Dear colleague,

Take a tight-binding or semi-empirical model whose Hamiltonian matrix $H$ and overlap matrix $S$ depend on a parameter $p$ and on the nuclear coordinates $x$. I assume that both are real, symmetric and twice continuously differentiable, and that $S$ is positive definite. The orbitals obey

$$Hc_n=\varepsilon_nSc_n,\qquad c_m^{\mathsf T}Sc_n=\delta_{mn}.$$

The occupations $f_n$ stay fixed. Each level is nondegenerate within its symmetry block, and the variations preserve the blocks, so you can treat each block separately. I write $\partial_p$ for a derivative at fixed geometry and $d/dp$ for one along the equilibrium geometry.

### Problem 1. One level

*Find how a level and its orbital change with $p$ when $H$ does not depend on the orbitals.*

**Solution.** Define

$$V^p_{mn}=c_m^{\mathsf T}(\partial_pH-\varepsilon_n\partial_pS)c_n,\qquad s^p_n=c_n^{\mathsf T}(\partial_pS)c_n .$$

Differentiate the eigenvalue equation and multiply from the left by $c_m^{\mathsf T}$. Since $c_m^{\mathsf T}H=\varepsilon_mc_m^{\mathsf T}S$, you get

$$(\varepsilon_m-\varepsilon_n)\,c_m^{\mathsf T}S\,\partial_pc_n=\delta_{mn}\,\partial_p\varepsilon_n-V^p_{mn}.$$

For $m=n$ the left side vanishes, and

$$\partial_p\varepsilon_n=c_n^{\mathsf T}(\partial_pH-\varepsilon_n\partial_pS)c_n. \tag{1}$$

For $m\ne n$ the same equation gives the component of $\partial_pc_n$ along $c_m$. The remaining component follows from differentiating the normalisation, $2c_n^{\mathsf T}S\,\partial_pc_n=-s_n^p$. Together they give

$$\partial_pc_n=\sum_{m\ne n}\frac{V^p_{mn}}{\varepsilon_n-\varepsilon_m}\,c_m-\tfrac12s^p_n\,c_n, \tag{2}$$

where the sum runs over the block of $n$.

### Problem 2. The total energy

*Let the energy be a function $\mathcal E(P,x,p)$ of the density matrix, stationary with respect to the orthonormal orbitals. Find its gradient in terms of the density matrix $P$ and the energy-weighted density matrix $W$,*

$$P=\sum_nf_nc_nc_n^{\mathsf T},\qquad W=\sum_nf_n\varepsilon_nc_nc_n^{\mathsf T}.$$

**Solution.** I take the orbitals to solve the eigenvalue equation with $H_{\mu\nu}=\partial\mathcal E/\partial P_{\mu\nu}$, which makes $\mathcal E$ stationary, and I assume that this solution varies smoothly with $p$. Calling the stationary value $E$, the chain rule gives

$$\partial_pE=(\partial_p\mathcal E)_P+\operatorname{Tr}[H\,\partial_pP].$$

The eigenvalue equation and the differentiated normalisation turn the last term into

$$2\sum_nf_n\varepsilon_n\,c_n^{\mathsf T}S\,\partial_pc_n=-\sum_nf_n\varepsilon_ns_n^p=-\operatorname{Tr}[W\partial_pS].$$

The orbital response has dropped out:

$$\partial_pE=(\partial_p\mathcal E)_P-\operatorname{Tr}[W\partial_pS]. \tag{3}$$

A non-self-consistent model has $E=E_b+E_{\rm rep}$, with the band energy $E_b=\operatorname{Tr}[PH]=\sum_nf_n\varepsilon_n$ and a repulsion $E_{\rm rep}(x,p)$. Then

$$\partial_pE=\operatorname{Tr}[P\,\partial_pH]-\operatorname{Tr}[W\partial_pS]+\partial_pE_{\rm rep}. \tag{4}$$

For a self-consistent model you need (3). A term $Q$ of $\mathcal E$ that is homogeneous of degree two in $P$ contributes $2Q$ to $\operatorname{Tr}[PH]$ by Euler's theorem, so the first trace in (4), taken at fixed $P$, would count its parameter derivative twice.

### Problem 3. The equilibrium geometry

*Find how the equilibrium geometry $x^*(p)$, and an observable evaluated there, respond to $p$.*

**Solution.** Let $x$ be internal coordinates, so that overall translations and rotations are removed. Assume that the Hessian $\Phi_{ij}=\partial^2E/\partial x_i\partial x_j$ is positive definite at the minimum. By the implicit function theorem, $\nabla_xE=0$ then defines a differentiable $x^*(p)$. Differentiating this condition gives $\Phi\,dx^*/dp+\partial_p\nabla_xE=0$, or

$$\frac{dx^*}{dp}=-\Phi^{-1}\,\partial_p\nabla_xE. \tag{5}$$

An observable $Y(x,p)$ acquires a direct term and a relaxation term:

$$\frac{dY}{dp}=\partial_pY+\nabla_xY\cdot\frac{dx^*}{dp}. \tag{6}$$

For $Y=E$ the relaxation term vanishes, because $\nabla_xE=0$.

### Problem 4. The second derivatives

*Express the ingredients of (5) through the orbitals of a non-self-consistent model.*

**Solution.** Let $u$ and $v$ each stand for a coordinate or a parameter. Write (1) for $u$, differentiate it with respect to $v$, and insert (2) for the two orbital factors:

$$\partial_u\partial_v\varepsilon_n=c_n^{\mathsf T}(\partial_u\partial_vH-\varepsilon_n\partial_u\partial_vS)c_n-s^u_n\,\partial_v\varepsilon_n-s^v_n\,\partial_u\varepsilon_n+2\sum_{m\ne n}\frac{V^u_{mn}V^v_{mn}}{\varepsilon_n-\varepsilon_m}. \tag{7}$$

Weight this with $f_n$, sum over $n$ and add $\partial_u\partial_vE_{\rm rep}$. Two coordinates give you $\Phi$, and one coordinate with one parameter gives you the mixed derivative in (5).

### Problem 5. The Wolfsberg–Helmholz constant

*In the extended Hückel model with normalised basis functions, $H_{\mu\mu}=h_\mu$ and $H_{\mu\nu}=\tfrac12K(h_\mu+h_\nu)S_{\mu\nu}$ for $\mu\ne\nu$. Find the gradients with respect to the constant $K$, taking the repulsion independent of $K$.*

**Solution.** With the diagonal matrix $h$ of the $h_\mu$,

$$H=h+KB,\qquad B=\tfrac12(hS+Sh)-h.$$

Hence $\partial_KS=0$ and $\partial_KH=B=(H-h)/K$. Equations (1) and (4) become

$$\partial_K\varepsilon_n=c_n^{\mathsf T}Bc_n=\frac1K\Big(\varepsilon_n-\sum_\mu h_\mu c_{\mu n}^2\Big), \tag{8}$$

$$\partial_KE=\operatorname{Tr}[PB]=\frac1K\Big(E_b-\sum_\mu h_\mu P_{\mu\mu}\Big). \tag{9}$$

One diagonalisation thus gives you all of these slopes.

### Problem 6. A model of N₂ at fixed bond length

*Put ten valence electrons into the 2s and 2p Slater orbitals of two nitrogen atoms a distance $R$ apart. Find the levels and their slopes with respect to $K$ and $R$.*

**Solution.** I use the following assumed parameters, so every number below is a result of this model:

- orbital energies $h_s=$ −26 eV and $h_p=$ −13 eV;
- a common Slater exponent $\zeta=$ 2 per Bohr radius;
- the constant $K_0=$ 1.75;
- a reference bond length $R_0=$ 1.1 Å.

The basis functions are $(\zeta^5/3\pi)^{1/2}\,r\,e^{-\zeta r}$ and $(\zeta^5/\pi)^{1/2}\,r\cos\theta\,e^{-\zeta r}$, with $\theta$ measured from the axis of the p orbital. The two $p_\sigma$ orbitals point at each other, and corresponding $p_\pi$ orbitals are parallel. With $\rho=\zeta R$, integration in prolate spheroidal coordinates gives the overlaps between the atoms:

$$S_{ss}=e^{-\rho}\left(1+\rho+\tfrac49\rho^2+\tfrac19\rho^3+\tfrac1{45}\rho^4\right),$$

$$S_{s\sigma}=\frac{e^{-\rho}}{2\sqrt3}\left(\rho+\rho^2+\tfrac7{15}\rho^3+\tfrac2{15}\rho^4\right),$$

$$S_{\sigma\sigma}=e^{-\rho}\left(-1-\rho-\tfrac15\rho^2+\tfrac2{15}\rho^3+\tfrac1{15}\rho^4\right),$$

$$S_\pi=e^{-\rho}\left(1+\rho+\tfrac25\rho^2+\tfrac1{15}\rho^3\right).$$

At $R_0$ they are 0.430, 0.428, 0.327 and 0.264, in that order.

Sums and differences of equivalent orbitals on the two atoms, divided by $\sqrt2$, split the problem into blocks. The $\sigma_g$ block (upper sign) and the $\sigma_u$ block (lower sign) are

$$S_\pm=\mathbb 1\pm O,\qquad H_\pm=h\pm\tfrac12K(hO+Oh),\qquad O=\begin{pmatrix}S_{ss}&S_{s\sigma}\\S_{s\sigma}&S_{\sigma\sigma}\end{pmatrix},$$

where now $h=\operatorname{diag}(h_s,h_p)$. Each $\pi$ block has a single function. The doubly degenerate levels $\pi_u$ (upper sign) and $\pi_g$ (lower sign) therefore have

$$\varepsilon=h_p\frac{1\pm KS_\pi}{1\pm S_\pi},\qquad \partial_K\varepsilon=\pm\frac{h_pS_\pi}{1\pm S_\pi}. \tag{10}$$

Solve the two $\sigma$ blocks and apply (8) for $K$ and (1) for $R$. Numbering the valence levels upwards within each symmetry, you obtain:

| Level | Electrons | $\varepsilon_n$ (eV) | $\partial_K\varepsilon_n$ (eV) | $\partial_R\varepsilon_n$ (eV/Å) |
|---|---|---|---|---|
| $1\sigma_g$ | 2 | −31.9 | −8.10 | 5.87 |
| $1\sigma_u$ | 2 | −19.8 | 0.378 | −4.19 |
| $1\pi_u$ | 4 | −15.0 | −2.71 | 3.28 |
| $2\sigma_g$ | 2 | −13.1 | 0.0834 | −3.90 |
| $1\pi_g$ | 0 | −9.51 | 4.66 | −9.66 |

The remaining level, $2\sigma_u$, is empty and lies at 44.8 eV. A gap of 3.62 eV separates filled from empty levels, so the ground-state occupations stay fixed in a neighbourhood of $(R_0,K_0)$. The band energy is -189.8 eV, and (9) gives $\partial_KE=$ −26.1 eV.

### Problem 7. Letting the bond relax

*Add $E_{\rm rep}=A\,e^{-b(R-R_0)}$ with an assumed $b=$ 10 Å⁻¹. Choose $A$ so that $R_0$ is the equilibrium length at $K_0$, then hold $A$ fixed and vary $K$. Find the response of the bond length and of the levels.*

**Solution.** Equation (4) holds with $R$ in place of $p$. Its traces are $\operatorname{Tr}[P\,\partial_RH]=$ 57.48 eV/Å and $\operatorname{Tr}[W\partial_RS]=$ 48.81 eV/Å, whose difference is $\partial_RE_b=$ 8.67 eV/Å. Equilibrium requires $bA=\partial_RE_b$, so $A=$ 0.867 eV.

Equation (7), summed over the filled levels, gives $\partial_R^2E_b=$ 6.79 eV/Å² and $\partial_K\partial_RE=$ 35.7 eV/Å. The Hessian is the single number $\Phi=\partial_R^2E_b+b^2A=$ 93.5 eV/Å². It is positive, so (5) applies:

$$\frac{dR^*}{dK}=-\frac{\partial_K\partial_RE}{\partial_R^2E_b+b^2A}. \tag{11}$$

Its value is −0.382 Å: raising $K$ strengthens the attraction and shortens the bond. For an assumed increase $\delta K=$ 0.01, (11) predicts a first-order shift of −0.00382 Å. Minimising the energy afresh at $K_0+\delta K$ gives −0.00372 Å.

The minimum of the total energy moves to a shorter bond as $K$ rises from 1.65 through 1.75 to 1.85. Each curve shows $E_b+E_{\rm rep}$ against $R$, measured from its own value at $R_0$, with $A=$ 0.867 eV and $b=$ 10 Å⁻¹ held fixed. The vertical lines mark the first-order bond lengths from (11) for the two outer values of $K$, and they lie near the minima even for these larger changes.

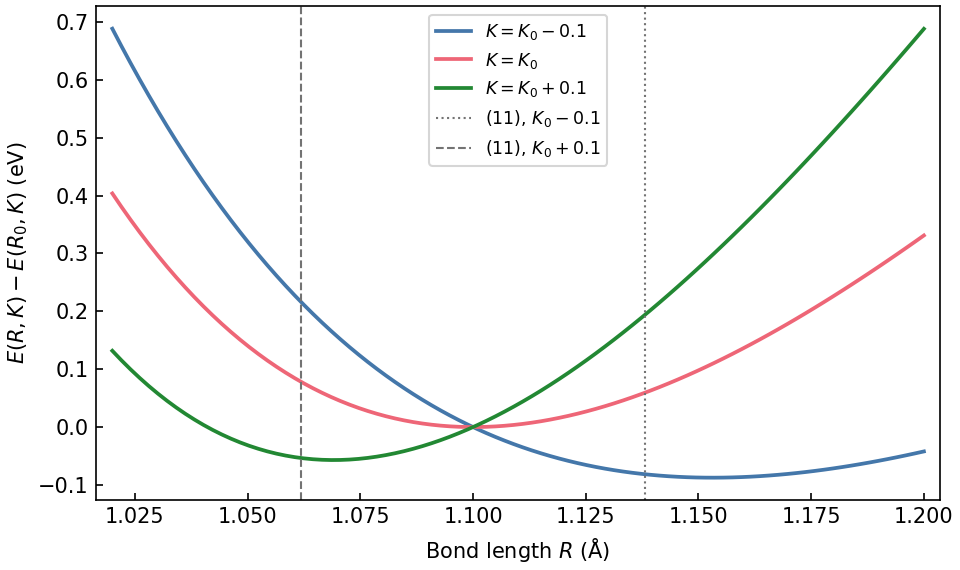

Equation (6) now gives the slopes of the levels along the equilibrium geometry:

| Level | Relaxation term (eV) | $d\varepsilon_n/dK$ (eV) |
|---|---|---|
| $1\sigma_g$ | −2.24 | −10.3 |
| $1\sigma_u$ | 1.60 | 1.98 |
| $1\pi_u$ | −1.25 | −3.97 |
| $2\sigma_g$ | 1.49 | 1.57 |
| $1\pi_g$ | 3.69 | 8.35 |

For the highest filled level, $2\sigma_g$, the relaxation term is larger than the direct term by a factor of 18. The total energy has no relaxation term and keeps the slope −26.1 eV.

### Problem 8. What your data would fix

*Suppose that both $K$ and $A$ are unknown in this model of N₂. Does a bond length determine $K$?*

**Solution.** At $R_0$ the derivative of $\partial_RE$ with respect to $\ln A$ is $-bA$. Equation (5) then gives $dR^*/d\ln A=bA/\Phi=$ 0.0927 Å. To first order, a joint change moves the bond by

$$\delta R^*=\frac{bA\,\delta\ln A-(\partial_K\partial_RE)\,\delta K}{\Phi}.$$

This vanishes when $\delta\ln A/\delta K=$ 4.12. The increase of 0.01 in $K$ is thus hidden by an increase of 4.1 percent in $A$, and a bond length by itself cannot separate the two.

The splitting of the $\pi$ levels supplies a second equation. From (10),

$$\Delta=\varepsilon(1\pi_g)-\varepsilon(1\pi_u)=-\frac{2h_p(K-1)S_\pi}{1-S_\pi^2},$$

which is linear in $K$ and, at a given bond length, independent of $A$. At $(R_0,K_0)$ it is 5.53 eV, with the slope $\partial_K\Delta=$ 7.37 eV. If you hold the bond length at $R_0$ and give me a value of $\Delta$ with an uncertainty of 0.05 eV, it fixes the model's Wolfsberg–Helmholz constant to within 0.0068, and $A$ follows from $bA=\partial_RE_b$.